**Student:** I want the burning velocity of a lean methane-air flame in a combustion abatement burner. Where do I start?

**Lecturer:** With the premises. The flame is plane and steady. Density, heat capacity, thermal diffusivity $\alpha$ and fuel diffusivity $D$ are constant. Methane is the deficient reactant and burns at the rate $BY e^{-E/(RT)}$, first order in its mass fraction $Y$. There is no heat loss. The gas enters at $T_u$ and leaves at $T_b=T_u+\Delta T$.

**Student:** Then the cold gas reacts too, and no steady flame exists.

**Lecturer:** So I add a cut-off. With $\theta=(T-T_u)/\Delta T$, the rate is zero for $\theta<\theta_c$. The quantities $S_L,\alpha,D,B,E/R,T_u,T_b$ contain three dimensions: length, time and temperature. Four groups remain, besides $\theta_c$:

$$\frac{S_L^2}{\alpha B}=F\!\left(Le,\frac{E}{RT_b},\gamma,\theta_c\right),\qquad Le=\frac{\alpha}{D},\quad \gamma=\frac{\Delta T}{T_b}.$$

**Student:** What does that settle before any flame is solved?

**Lecturer:** The factor $B$. At fixed other inputs $S_L\propto\sqrt B$ from small to large $B$, with no crossover. For the rest, define

$$Ze=\frac{E\,\Delta T}{RT_b^2},\qquad k=Be^{-E/(RT_b)},\qquad \Lambda=\frac{\alpha k}{S_L^2}.$$

Let $\xi=S_Lx/\alpha$ increase towards the burnt gas, $y=Y/Y_u$ and $u=1-\theta$. Primes are derivatives in $\xi$:

$$\theta'=\theta''+\Lambda yg,\qquad y'=\frac{y''}{Le}-\Lambda yg,\qquad g=e^{-Ze\,u/(1-\gamma u)}\ \ (\theta>\theta_c).$$

The exponent follows from $T=T_b(1-\gamma u)$. Add the equations and integrate from the burnt side. With $p=\theta'$,

$$y-u=p+y'/Le .$$

## Large Zeldovich number

**Student:** Where does large $Ze$ enter?

**Lecturer:** It confines the reaction to $u\sim1/Ze$. Put $s=Ze\,u$, so $d/d\xi=-Ze\,p\,d/ds$. The two relations become

$$y-\frac{s}{Ze}=p-\frac{Ze}{Le}\,p\,y_s,\qquad Ze\,p\,p_s=\Lambda yg-p. \tag{1}$$

At fixed $Le$ the leading terms give $y=Le\,s/Ze$, and then

$$p^2=\frac{2\Lambda Le}{Ze^2}\left[1-(1+s)e^{-s}\right].$$

In the preheat zone $\theta=e^{\xi}$, so $p=\theta$, which tends to 1 at the reaction zone. Matching gives $\Lambda=Ze^2/(2Le)$, that is

$$\boxed{S_0^2=\frac{2\alpha\,Le\,B}{Ze^2}\,e^{-E/(RT_b)}}$$

**Student:** You integrated $s$ to infinity, but the cut-off stops it.

**Lecturer:** The missing tail of the leading integral is $(1+Ze\,u_c)e^{-Ze\,u_c}$, with $u_c=1-\theta_c$. It is exponentially small in $Ze$, so it stays out of every power of $1/Ze$.

**Student:** And the first power?

**Lecturer:** Write $p_0=\sqrt{1-(1+s)e^{-s}}$. Three effects enter. First, (1) gives the corrected fuel profile

$$y=\frac{Le}{Ze}\left[s-\frac{Le-1}{Ze}\int_0^s\frac{t}{p_0(t)}dt\right].$$

Weighted with $e^{-s}$, the inner integral contributes $\int_0^\infty se^{-s}/p_0\,ds=2$, because $se^{-s}=2p_0\,dp_0/ds$. Second, $g\approx e^{-s}(1-\gamma s^2/Ze)$, and $\int_0^\infty s^3e^{-s}ds=6$. Third, convection inside the reaction zone must match $p^2=1-2s/Ze$ in the preheat zone. This leaves

$$J=\int_0^\infty(1-p_0)\,ds=1.344.$$

Together:

$$\frac{2\Lambda Le}{Ze^2}=1+\frac{6\gamma+2(Le-1)-2J}{Ze},\qquad S_L=S_0\left[1+\frac{J+1-Le-3\gamma}{Ze}\right].$$

**Student:** So the correction can have either sign.

**Lecturer:** Yes. It changes sign at $\gamma=(J+1-Le)/3$, if that lies between 0 and 1. For $\gamma\to0$ at fixed $Ze$ the temperature term drops out; for $\gamma\to1$ it reaches $-3/Ze$.

## Small and large Lewis number

**Student:** The box says that $S_L$ grows without bound as $D\to0$. I don't believe it.

**Lecturer:** Your doubt is justified: the correction contains $-Le/Ze$, so the expansion needs $Le\ll Ze$. For the other side keep $\ell=Le/Ze$ fixed as $Ze\to\infty$. Then (1) reduces to

$$y=p-\frac{p\,y_s}{\ell},\qquad p\,p_s=\frac{\Lambda}{Ze}\,y\,e^{-s}.$$

For $\ell\to\infty$, $y=p$ and $p=(\Lambda/Ze)(1-e^{-s})$. Since $p\to1$, $\Lambda=Ze$. At the next order $y/p=1-e^{-s}/\ell$, and integrating $p_s$ gives $1=(\Lambda/Ze)[1-1/(2\ell)]$. Hence

$$S_L=\sqrt{\frac{\alpha k}{Ze}}\left[1-\frac{Ze}{4Le}\right]\qquad(Le\gg Ze\gg1).$$

**Student:** Then the speed levels off. Where?

**Lecturer:** Equate the leading forms $2Le/Ze^2$ and $1/Ze$: the crossover is $Le_\times=Ze/2$. In terms of the diffusivities:

- At fixed $\alpha$, $S_L\propto D^{-1/2}$ for $D\gg2\alpha/Ze$, and it is independent of $D$ for $D\ll2\alpha/Ze$.
- At fixed $D$, $S_L\propto\alpha$ for $\alpha\ll D\,Ze/2$, and $S_L\propto\sqrt\alpha$ for $\alpha\gg D\,Ze/2$.

As $Le\to0$, the coefficient of the $1/Ze$ correction tends to the finite value $J+1-3\gamma$, and $S_0\propto\sqrt{Le}$.

## Small Zeldovich number

**Student:** The box also diverges as $Ze\to0$.

**Lecturer:** That limit violates its premise, so solve it anew. For $Ze\to0$, $g=1$ above the cut-off. Put the cut-off at $\xi=0$. Upstream, $\theta=\theta_ce^{\xi}$ and $1-y\propto e^{Le\,\xi}$. Downstream,

$$u=\frac{e^{-m\xi}}{1+m},\qquad y=\frac{Le}{Le+m}e^{-m\xi},\qquad m=\frac{\theta_c}{1-\theta_c}.$$

Values and slopes match at $\xi=0$, and the equations require $\Lambda=m(1+m/Le)$. So

$$S_p^2=\frac{\alpha k\,Le}{m(m+Le)} .$$

This is a plateau in $Ze$ at fixed $k$. In $Le$ it rises linearly for $Le\ll m$ and saturates for $Le\gg m$.

**Student:** And its first correction?

**Lecturer:** Take $Le=1$, where $y=u$ and $-p\,p_u=p-\Lambda ug$. Insert $p=mu+p_1$ and $\Lambda=\Lambda_0+\Lambda_1$, and multiply the first-order equation by $u^{1/m}$:

$$\frac{d}{du}\left(m\,u^{1+1/m}p_1\right)=u^{1/m}\left[\Lambda_1u-\Lambda_0Ze\frac{u^2}{1-\gamma u}\right].$$

The bracket on the left vanishes at $u=0$ and at $u_c$, where $p=\theta_c$ is fixed. With $1+1/m=1/\theta_c$,

$$S_L=S_p\left[1-\frac{G\,Ze}{2}\right],\qquad G=\frac{\int_0^{u_c}u^{1+1/\theta_c}(1-\gamma u)^{-1}du}{\int_0^{u_c}u^{1/\theta_c}du}.$$

**Student:** So where do the plateau and the boxed formula meet?

**Lecturer:** Setting $S_p=S_0$ gives $Ze_\times=\sqrt{2m(m+Le)}$. This crossover is the intersection of the two leading forms.

## Temperatures and activation energy

**Student:** My controls are dilution and preheat, not $Ze$.

**Lecturer:** Let dilution change $\Delta T$ alone, at fixed $T_u$, $E$, $\alpha$, $D$, $B$ and $\theta_c$. From the box,

$$n=\frac{\partial\ln S_0}{\partial\ln\Delta T}=\frac{Ze}{2}+2\gamma-1 .$$

**Student:** For small $\Delta T$ that gives $n\to-1$. Less heat, faster flame?

**Lecturer:** No. There $Ze\approx(E\Delta T/RT_u^2)(1-2\Delta T/T_u)$ tends to zero, and the plateau replaces the box. For large $\Delta T$, $Ze\approx(E/R\Delta T)(1-2T_u/\Delta T)$ tends to zero as well. The maximum, $E/(4RT_u)$, lies at $\Delta T=T_u$. If $E/(RT_u)\gg Ze_\times$, the crossovers are near $\Delta T=Ze_\times RT_u^2/E$ and $\Delta T=E/(R\,Ze_\times)$.

Preheat at fixed $\Delta T$ acts through $T_b$. For $T_u\ll\Delta T$,

$$S_0\approx S_0\big|_{T_u=0}\left[1+\frac{T_u}{\Delta T}\left(\frac{E}{2R\Delta T}+2\right)\right],$$

provided that $T_u/\Delta T$ times the inner bracket is small. For large $T_u$, $Ze\to E\Delta T/(RT_u^2)$ falls to the plateau; the crossover is at $T_b=\sqrt{E\Delta T/(R\,Ze_\times)}$.

Finally, at fixed temperatures, $\partial\ln S_0/\partial\ln E=-E/(2RT_b)-1$. Large $E$ gives the exponential fall, and small $E$ leads back to the plateau. The crossover is at $E=Ze_\times RT_b^2/\Delta T$.

## Numbers for the burner

**Student:** Now give me the methane-air flame.

**Lecturer:** A model of one. The feed enters at 300 K. I assume $T_b=2000$ K, $E/R=20000$ K, $B=10^{9}$ s⁻¹, $\alpha=5 \times 10^{-5}$ m²/s, $Le=1$ and $\theta_c=0.2$. Every result below belongs to this model.

| Quantity | Value |
|---|---|
| $Ze$ | 8.50 |
| $\gamma$ | 0.850 |
| $S_0$ | 25.1 cm/s |
| $S_L$ with the $1/Ze$ correction | 21.5 cm/s |
| Preheat thickness $\alpha/S_0$ | 0.199 mm |
| Reaction thickness $\alpha/(S_0Ze)$ | 0.0235 mm |
| Crossover $Le_\times=Ze/2$ | 4.25 |
| Crossover $Ze_\times$ | 0.791 |
| Small-$Ze$ coefficient $G$ | 1.74 |
| Omitted tail of the leading integral | 0.00869 |

**Student:** Which regime is that?

**Lecturer:** $Ze$ lies above $Ze_\times$ and $Le$ below $Le_\times$. Both are on the boxed formula's side of the crossovers, so I use it as the leading form. Its correction is negative here and changes the speed by −14.2 percent.

**Student:** Suppose nitrogen dilution lowers $\Delta T$ by 10 percent. Surely the speed falls by about the same fraction?

**Lecturer:** The exponent says otherwise: $n=4.95$. Recomputing $S_0$ at the new $T_b=1830$ K gives 14.7 cm/s, a factor of 0.585. The local power law gives 0.594. The fractional drop in speed exceeds the fractional drop in $\Delta T$, because the burnt temperature sits in the exponential.

The reduction of $\Delta T$ by dilution is varied in the plot, starting from $T_b=2000$ K, with $T_u=300$ K, $E/R=20000$ K, $\alpha$, $D$ and $B$ held fixed; the speeds are divided by the undiluted $S_0$. The recomputed $S_0$ falls far below the line proportional to $\Delta T$. The local power law follows it for small reductions, then overestimates the speed by a growing factor.

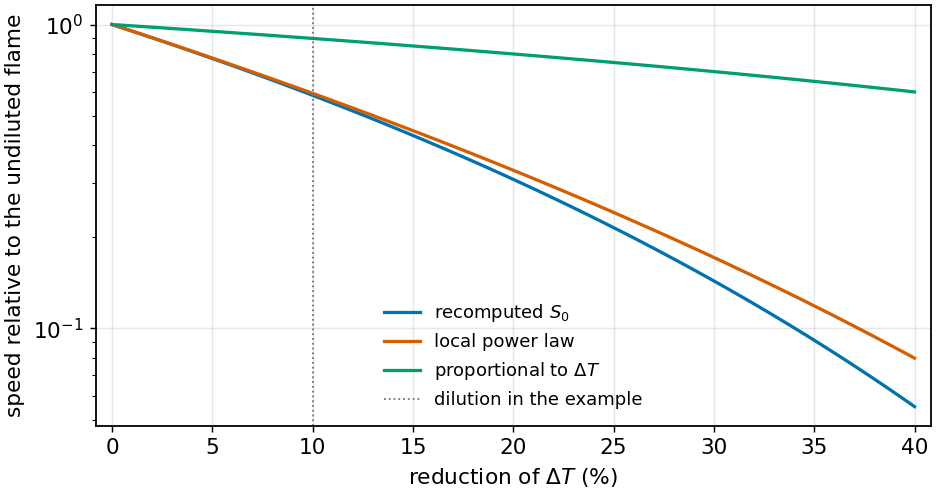

